# Appendix: Absolutely localised orbitals in a three-function model

## A.1 Conventions

A system is divided into fragments $x$. Each real basis function $\chi_\mu$ belongs to one fragment, and all basis functions together are linearly independent, with overlap matrix $S$. Fragment $x$ has $K_x$ functions and $n_x$ doubly occupied orbitals $\phi_i$. The orbitals are absolutely localised: an occupied orbital of fragment $x$ is expanded in the functions of $x$ alone. The coefficient matrix $T$, with $\phi_i=\sum_\mu \chi_\mu T_{\mu i}$, is therefore block diagonal in the fragments.

Orbitals of different fragments may overlap. With

$$\sigma = T^{T} S T ,\qquad P = T\sigma^{-1}T^{T},\qquad |\phi^{i}\rangle=\sum_j|\phi_j\rangle(\sigma^{-1})_{ji},$$

the dual orbitals obey $\langle\phi^i|\phi_j\rangle=\delta_{ij}$, and

$$\rho=\sum_{ij}|\phi_i\rangle(\sigma^{-1})_{ij}\langle\phi_j|$$

is the orthogonal projector onto the occupied space, per spin. The energy is a differentiable function of $P$, and the symmetric matrix $F$ is defined by $dE=2\,\mathrm{Tr}(F\,dP)$. For a closed-shell Hartree–Fock or Kohn–Sham functional, $F$ is the Fock or Kohn–Sham matrix.

"Full SCF" means the same functional in the same basis with the block structure of $T$ removed.

## A.2 The general statement

**Stationarity.** A change $dT$ gives $d\sigma^{-1}=-\sigma^{-1}(dT^TST+T^TS\,dT)\sigma^{-1}$, and hence

$$dP=(1-PS)\,dT\,\sigma^{-1}T^{T}+\text{transpose}.$$

Inserting this into $dE=2\,\mathrm{Tr}(F\,dP)$ gives

$$dE=4\sum_{\mu i}dT_{\mu i}\,G_{\mu i},\qquad G=(1-SP)FT\sigma^{-1},$$

or, written with orbitals, $G_{\mu i}=\langle\chi_\mu|(1-\rho)F|\phi^i\rangle$. In the localised problem $dT_{\mu i}$ is free when $\mu$ and $i$ belong to the same fragment and zero otherwise. The energy is stationary if and only if

$$\langle\chi_{x,\mu}|(1-\rho)F|\phi^{x,i}\rangle=0\quad\text{for all }\mu,i\in x\text{ and all }x. \tag{1}$$

These are the Stoll equations. Full SCF stationarity requires $G_{\mu i}=0$ for the cross-fragment pairs as well.

**Charge.** The Mulliken population of fragment $x$ is $q_x=2\sum_{\mu\in x}(PS)_{\mu\mu}$. For $\mu\in x$, the block structure restricts the first index of $\sigma^{-1}$ to orbitals of $x$, so that

$$q_x=2\sum_{i\in x}\sum_j(\sigma^{-1})_{ij}\sum_{\mu\in x}(T^TS)_{j\mu}T_{\mu i}
=2\sum_{i\in x}(\sigma^{-1}\sigma)_{ii}=2n_x. \tag{2}$$

The derivation does not use Eq. (1). The population is fixed for each set of localised orbitals with invertible $\sigma$, optimised or not.

**Energy bound.** Each localised density matrix is also an admissible density matrix of the full problem. The lowest full SCF energy therefore lies at or below every localised energy:

$$E_{\rm full}^{\min}\le E_{\rm loc}. \tag{3}$$

If a cross-fragment element $G_{\mu i}$ is nonzero at the localised solution, the energy falls to first order along that direction, and the inequality is strict.

## A.3 The smallest model

A fragment with $n_x=K_x$ has nothing to optimise, because its orbitals span its whole basis. A nontrivial Stoll condition thus needs one occupied fragment with at least two functions. A second occupied fragment needs at least one more. Three functions and two electron pairs are the minimum.

The model represents a closed-shell process-gas molecule at a gate-oxide surface. Fragment A, the molecule, has one normalised function $a$ that holds a lone pair. Fragment B, a surface bond, has two orthonormal functions: $b_1$, which holds the bond pair in the unperturbed state, and $b_2$, which is then empty. In the order $(a,b_1,b_2)$,

$$S=\begin{pmatrix}1&0&s\\0&1&0\\s&0&1\end{pmatrix},\qquad
f=\begin{pmatrix}0&0&-\kappa\\0&0&-g\\-\kappa&-g&\Delta\end{pmatrix}.$$

Here $0<s<1$ and $g,\kappa,\Delta>0$. The functions $a$ and $b_1$ are taken to be degenerate, and their common level is the zero of energy. Raising this zero by $\alpha$ replaces $f$ by $f-\alpha S$ and lowers the energy of every state with two pairs by $4\alpha$, so energy differences are unaffected.

The element $g$ polarises the bond within fragment B. The element $\kappa$ couples the lone pair to the empty function of the other fragment. The energy is first taken as $E=2\,\mathrm{Tr}(fP)$, for which $F=f$. A density-dependent term follows in Section A.7.

The assumed parameters are $s=$ 0.15, $g=$ 1.0 eV, $\kappa=$ 1.5 eV and $\Delta=$ 8.0 eV. All numbers below are results of this model.

## A.4 Localised solution

Up to normalisation, which does not affect $P$, the occupied orbitals are

$$\phi_A=a,\qquad \phi_B=b_1+t\,b_2 ,$$

with a single variable $t$. The remaining choice $\phi_B=b_2$ is the limit $t\to\pm\infty$. It is useful to remove $a$ from $b_2$ by defining

$$b_2'=b_2-s\,a,\qquad c=1-s^2,\qquad M=\Delta+2s\kappa .$$

Then $\langle a|b_2'\rangle=0$, $\langle b_2'|b_2'\rangle=c$, $\langle b_2'|f|b_2'\rangle=M$, $\langle b_1|f|b_2'\rangle=-g$ and $\langle a|f|b_2'\rangle=-\kappa$.

The part of $\phi_B$ orthogonal to $a$ is $\phi_B'=b_1+t\,b_2'$, with squared norm $N=1+ct^2$. The occupied space is spanned by the orthogonal pair $a$ and $\phi_B'$. Since $\langle a|f|a\rangle=0$,

$$E(t)=\frac{2\,(Mt^2-2gt)}{1+ct^2}. \tag{4}$$

The dual orbitals are

$$\phi^B=\frac{\phi_B'}{N},\qquad \phi^A=a-ts\,\phi^B .$$

The space left empty has one dimension and is spanned by $v=b_2'-ct\,b_1$, with $\langle v|v\rangle=cN$. Therefore $1-\rho=|v\rangle\langle v|/(cN)$ within the basis. The overlaps $\langle a|v\rangle=0$, $\langle b_1|v\rangle=-ct$ and $\langle b_2|v\rangle=c$ then give the whole matrix $G$. With

$$r(t)=\langle v|f|\phi_B'\rangle=-g+Mt+cg\,t^2,$$

its elements are

| row | column A | column B |
|---|---|---|
| $a$ | $0$ | $0$ |
| $b_1$ | $t(\kappa+tsr/N)/N$ | $-t\,r/N^2$ |
| $b_2$ | $-(\kappa+tsr/N)/N$ | $r/N^2$ |

The Stoll equations (1) concern the element $(a,A)$, which vanishes identically, and the elements $(b_1,B)$ and $(b_2,B)$. The latter two are proportional to each other, so one condition remains: $r(t)=0$. Differentiating Eq. (4) gives

$$\frac{dE}{dt}=\frac{4r}{N^2}=4G_{b_2,B},$$

in agreement with the general gradient, including its factor 4.

The quadratic equation $r=0$ has the roots

$$t_\pm=\frac{-M\pm R}{2cg},\qquad R=\sqrt{M^2+4cg^2}.$$

At a root, $Mt^2-2gt=-gtN$, so the energy is $E=-2gt$. The parabola $r$ is negative between the roots and positive outside them. Hence $E(t)$ falls from $t_-$ to $t_+$ and rises elsewhere. Its limit for $t\to\pm\infty$ is $2M/c>0$, whereas $E(t_+)<0$. The minimum is therefore

$$t_+=\frac{2g}{R+M},\qquad E_{\rm loc}=-\frac{4g^2}{R+M}. \tag{5}$$

With the assumed parameters, $t_+=$ 0.117 and $E_{\rm loc}=$ −0.234 eV. The unpolarised state $t=0$ has $E=0$, so $-E_{\rm loc}$ is the energy gained by polarising the bond.

The other root also satisfies the Stoll equations. Its energy is $(R+M)/c=$ 17.5 eV, the maximum of $E(t)$. Equation (1) identifies stationary points, and the energy must decide between them.

## A.5 Populations

The inverse orbital overlap is

$$\sigma^{-1}=\frac1N\begin{pmatrix}1+t^2&-ts\\-ts&1\end{pmatrix}.$$

The first row of $P$ contains $P_{aa}=(1+t^2)/N$ and $P_{ab_2}=-t^2s/N$. Thus

$$q_A=2\,(P_{aa}+sP_{ab_2})=\frac{2\,(1+t^2-s^2t^2)}{1+ct^2}=2 .$$

The variable $t$ cancels, as Eq. (2) requires. Within fragment B the two populations are

$$q_{b_1}=\frac{2}{N},\qquad q_{b_2}=\frac{2ct^2}{N}.$$

Their sum is 2 for every $t$. Polarisation moves charge from $b_1$ to $b_2$, while the charge of the fragment stays fixed.

The term $sP_{ab_2}$ is essential to this result. The diagonal element $2P_{aa}$ by itself exceeds 2 for $t\ne0$, because $1+t^2>1+ct^2$. The overlap population compensates for the excess.

## A.6 Full solution and energy bound

In the basis $(a,b_1,b_2')$ the overlap matrix is $\mathrm{diag}(1,1,c)$, and the generalised eigenvalue problem of $f$ has the characteristic equation

$$\lambda\,\bigl(c\lambda^2-M\lambda-g^2-\kappa^2\bigr)=0 .$$

Its roots are $0$ and

$$\lambda_\pm=\frac{M\pm R_f}{2c},\qquad R_f=\sqrt{M^2+4c(g^2+\kappa^2)},$$

with $\lambda_-<0<\lambda_+$. For a fixed $F$, the lowest energy is obtained by filling the two lowest levels, $\lambda_-$ and $0$:

$$E_{\rm full}=2\lambda_-=-\frac{4(g^2+\kappa^2)}{R_f+M}. \tag{6}$$

The difference from Eq. (5) is

$$E_{\rm loc}-E_{\rm full}=\frac{R_f-R}{c}=\frac{4\kappa^2}{R_f+R}. \tag{7}$$

It is positive for $\kappa\ne0$ and vanishes for $\kappa=0$, which is the bound (3) in closed form. The numerical difference is 0.504 eV.

The matrix $G$ shows the origin of this energy. At the localised minimum $r=0$, and the cross-fragment elements become

$$G_{b_2,A}=-\frac{\kappa}{N},\qquad G_{b_1,A}=\frac{t_+\kappa}{N}.$$

The first equals −1.48 eV. The Stoll equations do not constrain these elements, whereas full SCF stationarity sets them to zero.

How much energy does the localisation cost as the coupling $\kappa$ between the fragments grows? The plot shows $E_{\rm loc}$ and $E_{\rm full}$ against $\kappa$, with $s=$ 0.15, $g=$ 1.0 eV and $\Delta=$ 8.0 eV held fixed. The two energies coincide at $\kappa=0$; with increasing $\kappa$ the full energy falls further and further below the localised one, which hardly changes.

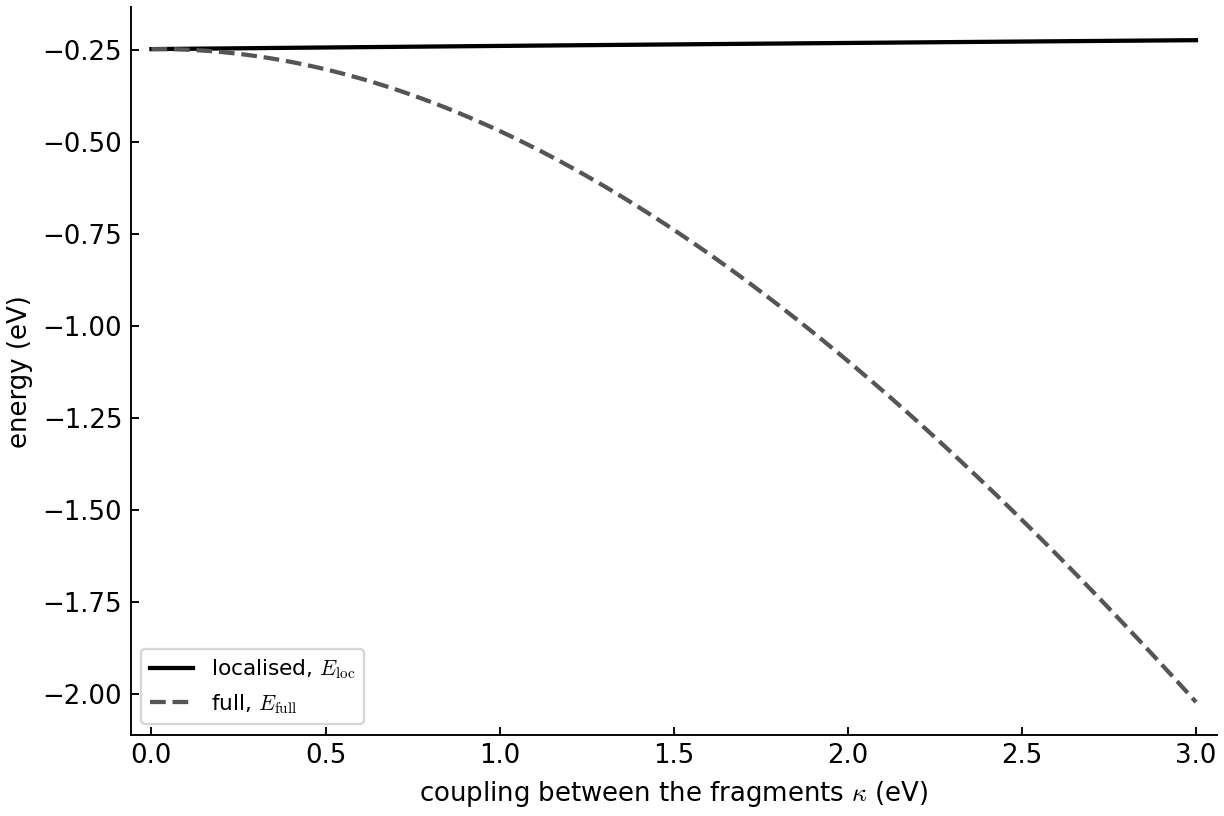

The bound refers to the lowest full solution. Filling the levels $0$ and $\lambda_+$ instead also gives a stationary point of the full problem. Its energy $2\lambda_+=$ 18.0 eV lies above $E_{\rm loc}$.

The populations of the full solution follow from its empty orbital. In the basis $(a,b_1,b_2')$ this orbital has the coefficients $(-\kappa,-g,\lambda_+)$ and the squared norm $n_v=g^2+\kappa^2+c\lambda_+^2$. In the original basis its coefficient on $a$ is $-\kappa-s\lambda_+$, and its overlap with $a$ is $-\kappa$. Subtracting its Mulliken population from that of the completely filled basis gives

$$q_A=2-\frac{2\kappa(\kappa+s\lambda_+)}{n_v}. \tag{8}$$

Fragment A thus loses charge to fragment B as soon as $\kappa\neq0$. In the same way, $q_{b_1}=2-2g^2/n_v$ and $q_{b_2}=2-2\lambda_+(c\lambda_+-s\kappa)/n_v$.

| quantity | localised | full |
|---|---|---|
| energy (eV) | −0.234 | −0.738 |
| $q_A$ | 2 | 1.90 |
| $q_{b_1}$ | 1.97 | 1.98 |
| $q_{b_2}$ | 0.0263 | 0.128 |

The population lost by A in the full solution is 0.104 electrons.

## A.7 A density-dependent Fock matrix

So far $F$ did not depend on the density. A charging energy makes the problem self-consistent:

$$E_U[P]=2\,\mathrm{Tr}(fP)+\frac U2\,(q_A-2)^2 .$$

Let $J$ be the matrix whose single nonzero element is $J_{aa}=1$. Then $q_A=2\,\mathrm{Tr}(PW)$ with $W=(SJ+JS)/2$, and the Fock matrix is

$$F=f+U(q_A-2)\,W .$$

For localised orbitals $q_A=2$. The extra terms in both the energy and the Fock matrix vanish, so Eqs. (4) and (5) hold unchanged for every $U$. The charge constraint removes this self-consistency from the localised problem.

The full problem retains it. At the localised minimum $F=f$, so $G_{b_2,A}=-\kappa/N$ as before. Replacing $\phi_A=a$ by $a+x\,b_2$ changes the energy with the initial slope

$$\left.\frac{dE_U}{dx}\right|_{x=0}=-\frac{4\kappa}{N},$$

which is negative and independent of $U$. The lowest full energy therefore lies strictly below $E_{\rm loc}$ for every finite $U$. For $U\ge0$ the charging term cannot be negative, and the full energy is enclosed on both sides:

$$E_{\rm full}(U{=}0)\le E_{\rm full}(U)<E_{\rm loc}. \tag{9}$$

A trial calculation illustrates the upper side. Take an assumed $U=$ 6.0 eV, keep $\phi_B=b_1+t_+b_2$, and minimise $E_U$ over $x$ between 0 and 1/2. The result is $x=$ 0.160 and $E_U=$ −0.709 eV. This trial energy is an upper bound to $E_{\rm full}(U)$ and lies below $E_{\rm loc}$.

## A.8 Comparison with the general statement

| general statement | three-function model |
|---|---|
| same-fragment elements of $G$ vanish | $r(t)=0$, a quadratic equation |
| cross-fragment elements are unconstrained | $G_{b_2,A}=-\kappa/N$ remains |
| $q_x=2n_x$ for any localised orbitals | $q_A=2$ for every $t$ |
| lowest full energy is at or below $E_{\rm loc}$ | gap $4\kappa^2/(R_f+R)$ for $U=0$ |

Two parameters separate the two effects. For $g=0$ and $\kappa\ne0$ the localised solution is the unpolarised state $t=0$, and the entire energy lowering of the full solution comes from the coupling between fragments. For $\kappa=0$ and $g\ne0$ the localised and full energies coincide at $U=0$, and Eq. (8) gives $q_A=2$ for the full solution too.

The overlap $s$ affects the energies through $c$ and $M$, but it cannot alter the localised fragment charge. That charge follows from $\sigma^{-1}\sigma=1$ together with the block structure of $T$, whatever the Fock matrix may be.